# The least temperature swing for a thermal desorption cycle

**Student:** I chlorinate germanium, hold it at $T_1$ for a time $t_1$, then flash it at $T_2$ for a time $t_2$. Why should there be a least temperature swing at all?

**Lecturer:** Because you make two opposite demands on one desorption process. During the hold, the chlorinated layer may lose at most a fraction $d$. During the flash, it must shrink to a residue of at most $p$.

**Student:** A residue relative to what?

**Lecturer:** To the layer present when the flash starts. Likewise, $d$ refers to the layer present when the hold starts. Both lie between 0 and 1, so these two abbreviations are positive:

$$A=\ln\frac{1}{1-d},\qquad B=\ln\frac1p .$$

The claim is

$$\frac1{T_1}-\frac1{T_2}\;\ge\;\frac{k_\mathrm B}{E_\mathrm{des}}\,\Lambda,\qquad \Lambda=\ln\!\left(\frac{t_1}{t_2}\,\frac{B}{A}\right).$$

Here $E_\mathrm{des}>0$ is the desorption energy per desorbing unit, an assumed constant of our model. Chlorine supply is off in both steps, and nothing that leaves comes back.

## Route one: the rate equation

**Student:** Start with something I can check line by line.

**Lecturer:** Let $\theta$ be the fraction of the layer left since the start of a step. First-order desorption at a fixed temperature means

$$\frac{d\theta}{dt}=-r(T)\,\theta,\qquad \theta(0)=1 .$$

Separate the variables and integrate: $\ln\theta=-r(T)\,t$, hence $\theta=e^{-r(T)t}$. Write $r_1=r(T_1)$ and $r_2=r(T_2)$. The hold demands

$$e^{-r_1t_1}\ge 1-d\quad\Longleftrightarrow\quad r_1t_1\le A,$$

and the flash demands

$$e^{-r_2t_2}\le p\quad\Longleftrightarrow\quad r_2t_2\ge B .$$

**Student:** One is an upper bound and the other a lower bound. May you divide them?

**Lecturer:** Yes, since all the quantities are positive. The first gives $1/r_1\ge t_1/A$, the second gives $r_2\ge B/t_2$, and multiplying these two lower bounds gives

$$\frac{r_2}{r_1}\ge\frac{t_1}{t_2}\,\frac BA .$$

**Student:** That restricts rates. I set temperatures.

**Lecturer:** The activation energy connects them. Define it by the slope

$$E_\mathrm{des}=-k_\mathrm B\,\frac{d\ln r}{d(1/T)}$$

and take it as constant between $T_1$ and $T_2$. With $u=1/T$,

$$\ln\frac{r_2}{r_1}=-\int_{1/T_1}^{1/T_2}\frac{E_\mathrm{des}}{k_\mathrm B}\,du=\frac{E_\mathrm{des}}{k_\mathrm B}\left(\frac1{T_1}-\frac1{T_2}\right).$$

The logarithm increases with its argument, so the bound on $r_2/r_1$ becomes

$$\frac{E_\mathrm{des}}{k_\mathrm B}\left(\frac1{T_1}-\frac1{T_2}\right)\ge\Lambda .$$

Multiplication by the positive factor $k_\mathrm B/E_\mathrm{des}$ completes the first derivation.

## Route two: counting thermal kicks

**Student:** You put in first-order decay and the Arrhenius slope by hand. Can you get the result without postulating either?

**Lecturer:** Follow one desorbing unit. It sits behind a barrier $E_\mathrm{des}$ and receives thermal kicks as a Poisson process of rate $\nu$. Each kick brings an energy $\varepsilon$, drawn independently from the density $e^{-\varepsilon/k_\mathrm BT}/(k_\mathrm BT)$ for $\varepsilon\ge0$. The unit leaves if $\varepsilon>E_\mathrm{des}$. Otherwise it loses that energy before the next kick.

The chance that one kick frees it is

$$q=\int_{E_\mathrm{des}}^{\infty}\frac{e^{-\varepsilon/k_\mathrm BT}}{k_\mathrm BT}\,d\varepsilon=e^{-E_\mathrm{des}/k_\mathrm BT}.$$

**Student:** But the number of kicks in a time $t$ is random.

**Lecturer:** So average over it. The chance of $n$ kicks is $e^{-\nu t}(\nu t)^n/n!$, and the unit survives all $n$ with chance $(1-q)^n$. Its survival probability is

$$S=\sum_{n=0}^{\infty}e^{-\nu t}\frac{(\nu t)^n}{n!}(1-q)^n
=e^{-\nu t}\,e^{\nu t(1-q)}=e^{-\nu t q}.$$

For a layer of identical units, the mean fraction left is $S$, by linearity of the mean. We apply the limits $d$ and $p$ to that mean.

**Student:** Now you'll divide two rates again.

**Lecturer:** No, I'll ask which barriers pass both steps. The hold requires $\nu t_1e^{-E_\mathrm{des}/k_\mathrm BT_1}\le A$. Taking logarithms gives a barrier that is high enough:

$$\frac{E_\mathrm{des}}{k_\mathrm BT_1}\ge\ln\frac{\nu t_1}{A}.$$

The flash requires $\nu t_2e^{-E_\mathrm{des}/k_\mathrm BT_2}\ge B$, which gives a barrier that is low enough:

$$\frac{E_\mathrm{des}}{k_\mathrm BT_2}\le\ln\frac{\nu t_2}{B}.$$

Subtract the second from the first. The upper bound on the subtracted term becomes a lower bound on the difference:

$$\frac{E_\mathrm{des}}{k_\mathrm B}\left(\frac1{T_1}-\frac1{T_2}\right)
\ge\ln\frac{\nu t_1}{A}-\ln\frac{\nu t_2}{B}
=\ln\!\left(\frac{t_1}{t_2}\frac BA\right)=\Lambda .$$

The kick rate cancels, and the claim follows a second time.

## What each route assumes

**Student:** Isn't the second route the first one in disguise?

**Lecturer:** Compare the premises.

- **Route one** assumes first-order decay of the whole layer and a constant slope $E_\mathrm{des}$ between the two temperatures. It uses no statement about kicks.
- **Route two** assumes identical, independent units, Poisson kicks at the same rate $\nu$ in both steps, exponentially distributed kick energies, and no memory between kicks. First-order decay and the Arrhenius factor come out as results, with $r=\nu e^{-E_\mathrm{des}/k_\mathrm BT}$.
- **Both** assume a fixed temperature within each step, no resupply, no return of desorbed units, and the stated meanings of $d$ and $p$.

**Student:** Suppose the kick rate differs between the steps, $\nu_1$ in the hold and $\nu_2$ in the flash.

**Lecturer:** Then the subtraction leaves their ratio behind:

$$\frac{E_\mathrm{des}}{k_\mathrm B}\left(\frac1{T_1}-\frac1{T_2}\right)\ge\Lambda+\ln\frac{\nu_1}{\nu_2}.$$

A faster kick rate in the flash lowers the required swing. We keep $\nu_1=\nu_2=\nu$ from here on.

## Can the cycle be isothermal?

**Student:** I'd rather not flash at all. What if $T_1=T_2$?

**Lecturer:** The left side of the claim is then zero, so you need $\Lambda\le0$, which means

$$t_2\ge t_1\,\frac BA .$$

This is also enough for a suitable rate constant to exist: any $r$ with $B/t_2\le r\le A/t_1$ meets both demands, and that interval is then not empty.

**Student:** So the removal step has to be longer than the hold?

**Lecturer:** Whenever $p<1-d$, because then $B>A$. If you tolerate a residue $p\ge1-d$, the factor $B/A$ is at most 1 and $t_2$ need not exceed $t_1$.

## Numbers for a model layer

**Student:** Give me kelvins.

**Lecturer:** First solve the claim for $T_2$. If $\Lambda>0$ and $k_\mathrm BT_1\Lambda<E_\mathrm{des}$, then

$$T_2-T_1\ge\frac{k_\mathrm B\Lambda T_1^2}{E_\mathrm{des}-k_\mathrm B\Lambda T_1}.$$

If $k_\mathrm BT_1\Lambda\ge E_\mathrm{des}$, the claim would require $1/T_2\le0$, and no finite flash temperature satisfies it.

Now take a model chlorinated germanium layer with an assumed desorption energy of 1.6 eV and an assumed kick rate of 10¹³ s$^{-1}$. The hold lasts 10 s and the flash 1 ms, with $d=$ 0.02 and $p=$ 0.01. Then $\Lambda=$ 14.6, and the reciprocal temperatures must differ by at least 7.88 × 10⁻⁴ K$^{-1}$.

**Student:** I hold at 450 K. The formula then asks for a flash at 697 K. Done?

**Lecturer:** Not yet. A flash at that temperature leaves a residue of 0.973, which exceeds your limit. The claim is a necessary condition on the pair of temperatures. It doesn't replace the two separate demands, which read

$$T_1\le T_1^*=\frac{E_\mathrm{des}}{k_\mathrm B\ln(\nu t_1/A)},\qquad
T_2\ge T_2^*=\frac{E_\mathrm{des}}{k_\mathrm B\ln(\nu t_2/B)},$$

provided both logarithms are positive, as they are here.

**Student:** And their values?

**Lecturer:**

| Quantity | Value for the model layer |
|---|---|
| Highest hold temperature $T_1^*$ | 514 K |
| Lowest flash temperature $T_2^*$ | 864 K |
| Smallest swing $T_2^*-T_1^*$ | 350 K |
| Shortest isothermal removal time $t_1B/A$ | 2280 s |

At $T_1^*$ and $T_2^*$ both demands hold with equality, and so does the claim. Your colder hold protects the layer more than required, but it doesn't lower $T_2^*$. It therefore widens the actual swing.

The fraction of the layer left after a step at constant temperature is plotted against that temperature, for the hold of 10 s and the flash of 1 ms, with $E_\mathrm{des}=$ 1.6 eV and $\nu=$ 10¹³ s$^{-1}$ fixed. At $T_1^*$ the hold curve has only begun to fall, while at $T_2^*$ the flash curve has almost reached zero. The distance between the two vertical lines is the smallest swing, 350 K.

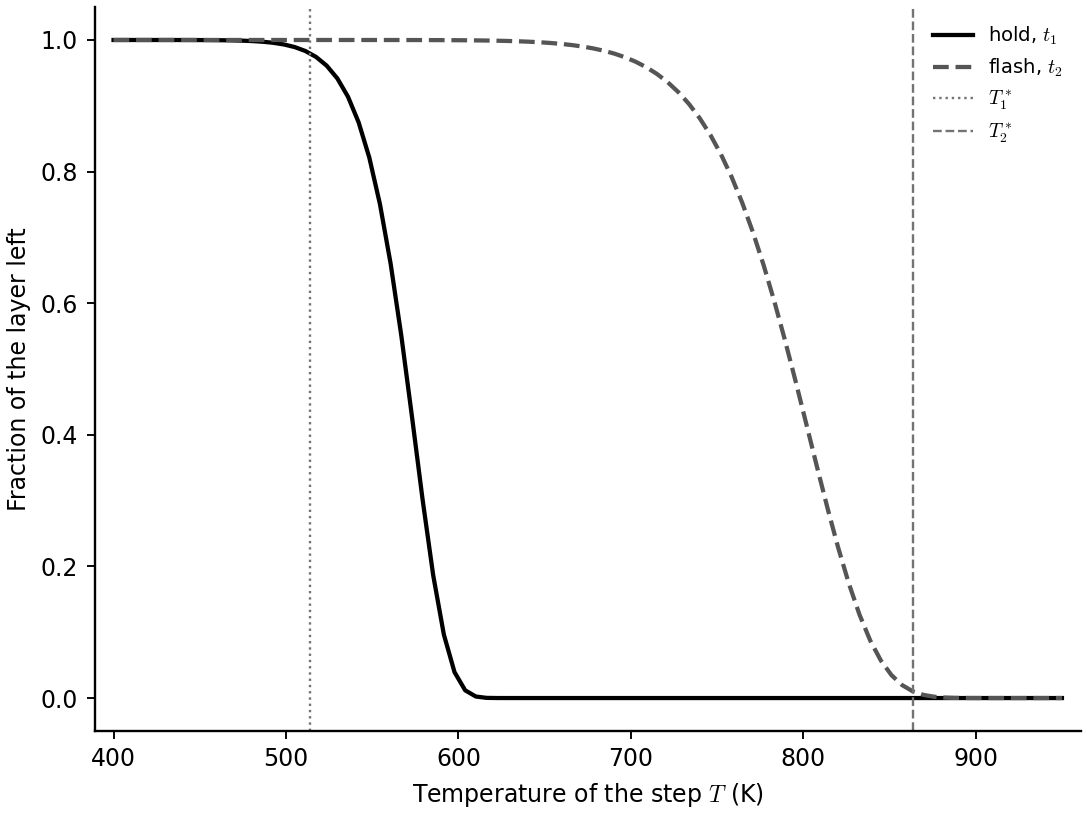

**Student:** My flash isn't a rectangle, though. It heats up and cools down within $t_2$.

**Lecturer:** Then let $T_2$ denote the peak, and let the same Arrhenius law hold throughout the pulse. Since $r$ rises with temperature,

$$\int_0^{t_2}r(T(t))\,dt\le r(T_2)\,t_2 .$$

The flash demands that the left side be at least $B$, so $r(T_2)t_2\ge B$ still follows. The bound survives as a condition on the peak.

**Student:** So I can keep the peak at $T_2^*$?

**Lecturer:** Test it with a half-sine pulse that starts and ends at $T_1^*$. With $v=t/t_2$,

$$T(v)=T_1^*+(T_2^*-T_1^*)\sin\pi v,\qquad
f=\int_0^1\frac{r(T(v))}{r(T_2^*)}\,dv .$$

Because $r(T_2^*)t_2=B$, the residue is $e^{-Bf}=p^{\,f}$. Here $f=$ 0.265, so the residue is 0.295 instead of 0.01. This pulse needs a peak above $T_2^*$, or a longer duration at the same peak: stretching it by the factor $1/f$ restores the residue $p$.